# Frictional extrusion of a copper via: limits and scaling

## Premises and conventions

I take a cylindrical fill of radius $a$ and length $L$ in a rigid matrix. The coordinate $z$ runs from the free top surface into the via, and the fill is fixed to the matrix at $z=L$. I write

- $p(z)$ for the axial stress in the fill, positive in compression;
- $u(z)$ for the displacement of the fill relative to the matrix, positive towards the free surface, so that the extrusion is $h=u(0)$;
- $t(z)$ for the interface shear stress on the fill, positive when it points into the via;
- $e=(\alpha_f-\alpha_m)\Delta T$ for the misfit strain, with $\alpha_f$ and $\alpha_m$ the expansion coefficients of fill and matrix.

The fill is elastic in one dimension with constant modulus $E$, and strains are small. Force balance on a slice and Hooke's law give

$$p'=\frac{2t}{a},\qquad u'=\frac pE-e,\qquad p(0)=0,\quad u(L)=0 .$$

The interface sticks while $|t|<\tau$. It slides at $t=\tau$ when $u$ grows and at $t=-\tau$ when $u$ shrinks. The start is stress-free at $e=0$.

## Dimensional analysis

Six quantities, $h,a,L,E,\tau,e$, contain two independent dimensions, length and stress. That leaves four groups, for instance $h/L$, $a/L$, $E/\tau$ and $e$.

The equations reduce this further. With $s=p/E$ they read $s'=(2\tau/aE)(t/\tau)$ and $u'=s-e$, so $a$, $E$ and $\tau$ enter through the combination $aE/\tau$. Dividing $s$ by $e$, $z$ by $L$ and $u$ by $eL$ leaves one parameter:

$$\frac{h}{eL}=f(\lambda),\qquad \lambda=\frac{\ell}{L},\qquad \ell=\frac{aEe}{2\tau}.$$

## Long via: $\lambda\le1$

On heating, slip starts at the free end, where $p=2\tau z/a$. It stops where the fill is fully blocked, $p=Ee$, which is at $z=\ell$. Below that depth $u=0$. The peak extrusion is

$$h_{\rm p}=\int_0^{\ell}\left(e-\frac{2\tau z}{aE}\right)dz=\frac{e\ell}{2}=\frac{aEe^2}{4\tau}.$$

One factor $e$ comes from the strain and the other from the slip length. Since $L$ has dropped out, $f=\lambda/2$ holds without a finite-length correction up to $\lambda=1$.

Now I lower the misfit by $g\le e$. Where the slip reverses, $t$ goes from $\tau$ to $-\tau$, a change of $2\tau$. The changes from the peak state therefore obey the heating problem with $\tau$ replaced by $2\tau$ and the sign of $u$ reversed. The reverse slip length is $aEg/(4\tau)\le\ell/2$, and

$$h=\frac{aE}{4\tau}\left(e^2-\frac{g^2}{2}\right),\qquad \frac{h}{h_{\rm p}}=1-\frac{g^2}{2e^2}.$$

Below the reverse zone $p$ changes uniformly by $-Eg$, so $t$ keeps its old value and the stick condition is respected. Halfway through the cool-down, $7/8$ of the peak extrusion is still there. At the initial temperature, $g=e$, the residual is

$$h_{\rm r}=\frac{aEe^2}{8\tau}=\frac{h_{\rm p}}{2}.$$

The retracted fraction is thus $\tau/(2\tau)$, which leaves one-half. The residual stress is tensile, with its largest value $Ee/2$ at $z=\ell/2$, and it returns to zero at $z=\ell$.

## Short via: $\lambda>1$

Here slip reaches the bottom before the fill is blocked. With $p=2\tau z/a$ over the whole length,

$$h_{\rm p}=eL-\frac{\tau L^2}{aE}=eL\left(1-\frac1{2\lambda}\right).$$

The leading term is free expansion of the whole fill, and friction supplies the correction $-1/(2\lambda)$. At $\lambda=1$ both $f$ and $f'$ match the long-via branch, each being $1/2$, while $f''$ jumps from 0 to $-1$.

On full cooling the reverse slip length is $\ell/2$, which fits into the via up to $\lambda=2$. The retraction is then $eL\lambda/4$. Beyond $\lambda=2$ the whole fill slides back, and replacing $\tau$ by $2\tau$ in the short-via formula gives a retraction $eL(1-1/\lambda)$. Subtraction yields:

| Range | $h_{\rm p}/(eL)$ | $h_{\rm r}/(eL)$ | $h_{\rm r}/h_{\rm p}$ |
|---|---|---|---|
| $\lambda\le1$ | $\lambda/2$ | $\lambda/4$ | $1/2$ |
| $1\le\lambda\le2$ | $1-1/(2\lambda)$ | $1-1/(2\lambda)-\lambda/4$ | $1-\lambda^2/(4\lambda-2)$ |
| $\lambda\ge2$ | $1-1/(2\lambda)$ | $1/(2\lambda)$ | $1/(2\lambda-1)$ |

Three consequences follow.

1. Just past the first crossover, with $\lambda=1+\delta$ and $\delta>0$, the ratio is $\tfrac12-\tfrac12\delta^2+O(\delta^3)$. The one-half is lost at second order.
2. At fixed $e$ and $L$ the residual is largest at $\lambda=\sqrt2$, where $h_{\rm r}=(1-1/\sqrt2)\,eL$.
3. For $\lambda\ge2$ the residual is $h_{\rm r}=\tau L^2/(aE)$. It no longer depends on the temperature rise, and it grows with friction, whereas in a long via it falls with friction.

Peak extrusion and the residual after full cooling are compared here for the rigid bond, both divided by $eL$ and plotted against $\lambda$. The peak keeps rising with $\lambda$, while the residual passes through a maximum between the crossovers at $\lambda=1$ and $\lambda=2$ and then falls.

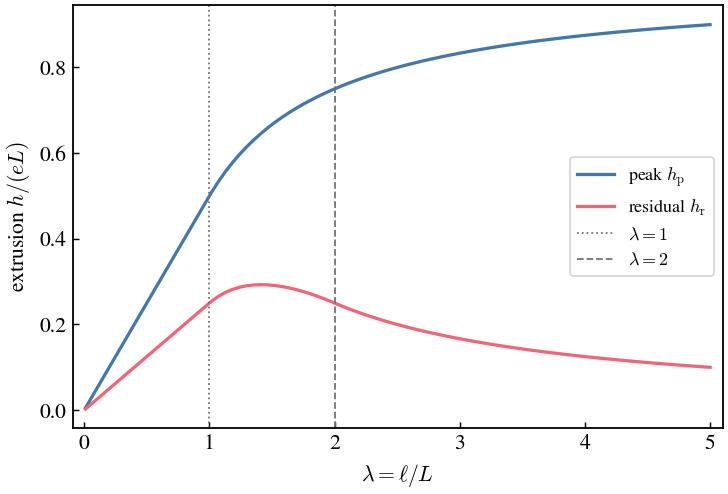

## Small misfit: a compliant bond

With a rigid bond, slip starts at any $e>0$. To find what cuts off the small-$e$ regime, I let the bond shear elastically before it slides: $t=ku$ on first loading, up to $|t|=\tau$, with $k$ a stiffness per area. In this section $L\to\infty$.

Without slip, $u''=u/\Lambda^2$ with $\Lambda=\sqrt{aE/(2k)}$. The condition $u'(0)=-e$ gives $u=e\Lambda\,e^{-z/\Lambda}$ (the base of the exponential is Euler's number). Hence $h=e\Lambda$, until $ku(0)=\tau$ at the threshold

$$e_c=\frac{\tau}{k\Lambda}=\tau\sqrt{\frac{2}{aEk}} .$$

Above it a slip zone of length $\ell_s$ joins the stuck region. There $u=\tau/k$ and $u'=-e_c$, so $\ell_s=aE(e-e_c)/(2\tau)$. Integrating over the slip zone,

$$h_{\rm p}=\frac{\tau}{k}+\int_0^{\ell_s}\left(e-\frac{2\tau z}{aE}\right)dz=\frac{aEe^2}{4\tau}+\frac{\tau}{2k}=\frac{aE}{4\tau}\left(e^2+e_c^2\right).$$

The correction to the long-via law is a constant offset, of relative size $(e_c/e)^2$.

For the return I again replace $\tau$ by $2\tau$, which doubles the threshold:

- $e\le e_c$: $h_{\rm r}=0$.
- $e_c\le e\le2e_c$: the return is elastic, with retraction $e\Lambda$, and $h_{\rm r}=\dfrac{aE}{4\tau}(e-e_c)^2$.
- $e\ge2e_c$: the return slips, and $h_{\rm r}=\dfrac{aEe^2}{8\tau}-\dfrac{\tau}{2k}$.

The replacement requires that no reverse slip occurs below $\ell_s$. The final shear stress there is $\tau e^{-(z-\ell_s)/\Lambda}$ times $1-(e/e_c)\exp(1-e/e_c)$ in the second range and times $1-2\exp(-e/2e_c)$ in the third. Neither factor is negative in its range, so the condition is met. In the third range

$$\frac{h_{\rm r}}{h_{\rm p}}=\frac12-\frac{3e_c^2}{2(e^2+e_c^2)} .$$

Bond compliance therefore lowers the one-half, with leading correction $-\tfrac32(e_c/e)^2$.

## Numbers for the copper via

The rise is $\Delta T=$ 235 K. I choose $a=$ 2.5 µm and $L=$ 50 µm. Compiled values for copper are $\alpha_f=$ 16.5 ppm/K (Kaye and Laby Online) and $C_{11}=$ 168.3, $C_{12}=$ 121.2, $C_{44}=$ 75.7 GPa (D. N. Blaschke). I hold them constant over the temperature rise. The assumed parameters are $\alpha_m=$ 3 ppm/K for the matrix, $\tau=$ 50 MPa and $k=$ 150 GPa/µm. The extrusions and crossovers below belong to this model.

For the modulus I take all grains with a ⟨111⟩ direction along the via. A uniaxial stress $\sigma$ along ⟨111⟩ has all six components in the cube axes equal to $\sigma/3$. The normal components contribute an axial strain $\sigma/[3(C_{11}+2C_{12})]$ and the shear components $\sigma/(3C_{44})$, so

$$\frac1E=\frac13\left(\frac1{C_{11}+2C_{12}}+\frac1{C_{44}}\right),$$

which gives $E=$ 192 GPa. The results for the rigid bond are:

| Quantity | Value |
|---|---|
| misfit strain $e$ | 0.317 % |
| blocked stress $Ee$ | 608 MPa |
| slip length $\ell$ | 15.2 µm |
| $\lambda=\ell/L$ | 0.304 |
| peak extrusion $h_{\rm p}$ | 24.1 nm |
| residual $h_{\rm r}$ | 12.1 nm |

Since $\lambda<1$, the via is long and the one-half applies. The premise of an elastic fill has to hold up to the blocked stress in the table.

Texture enters through $E$. For ⟨100⟩ along the via, $E=(C_{11}-C_{12})(C_{11}+2C_{12})/(C_{11}+C_{12})=$ 66.8 GPa. The peak then falls in proportion, to 8.41 nm, and the ratio of residual to peak stays at one-half.

The compliant bond has $\Lambda=$ 1.26 µm and $e_c/e=$ 0.0831. In the limit $L\to\infty$ it raises the peak by $\tau/(2k)=$ 0.167 nm and lowers the residual by the same amount. The ratio becomes 0.490.

A shallower via of $L=$ 10 µm, again with a rigid bond, has $\lambda=$ 1.52 and lies between the two finite-length crossovers. Its peak is 21.3 nm, its residual 9.23 nm and their ratio 0.434.

## Where the crossovers lie

For $L\gg\Lambda$ there are three regimes for the peak: stuck, $h_{\rm p}=e\sqrt{aE/(2k)}$; long slip, $h_{\rm p}\simeq aEe^2/(4\tau)$; and full-length slip, $h_{\rm p}\simeq eL$. Their leading exponents are:

| Parameter | Stuck | Long slip | Full-length slip |
|---|---|---|---|
| $e$ | 1 | 2 | 1 |
| $a$ | 1/2 | 1 | 0 |
| $E$ | 1/2 | 1 | 0 |
| $\tau$ | 0 | −1 | 0 |
| $k$ | −1/2 | 0 | 0 |
| $L$ | 0 | 0 | 1 |

I locate the first crossover by $e=e_c$ in the compliant model with $L\to\infty$, and the second by $\lambda=1$ in the rigid-bond model. One parameter varies at a time, and the others keep the values of the first via:

| Parameter | Stuck / long slip | Long / full-length slip |
|---|---|---|
| $\Delta T$ | 19.5 K | 773 K |
| $a$ | 17.3 nm | 8.22 µm |
| $E$ | 1.32 GPa | 630 GPa |
| $\tau$ | 602 MPa | 15.2 MPa |
| $k$ | 1.04 GPa/µm | none |
| $L$ | none | 15.2 µm |

Raising $\Delta T$, $a$ or $E$ moves the via from stuck through long slip to full-length slip. Raising $\tau$ moves it the other way. The two values in the $\tau$ row bound the window in which the peak scales as $1/\tau$ at leading order. Near its upper end the offset $\tau/(2k)$ matters, and at $e=e_c$ it equals the frictional term $aEe^2/(4\tau)$.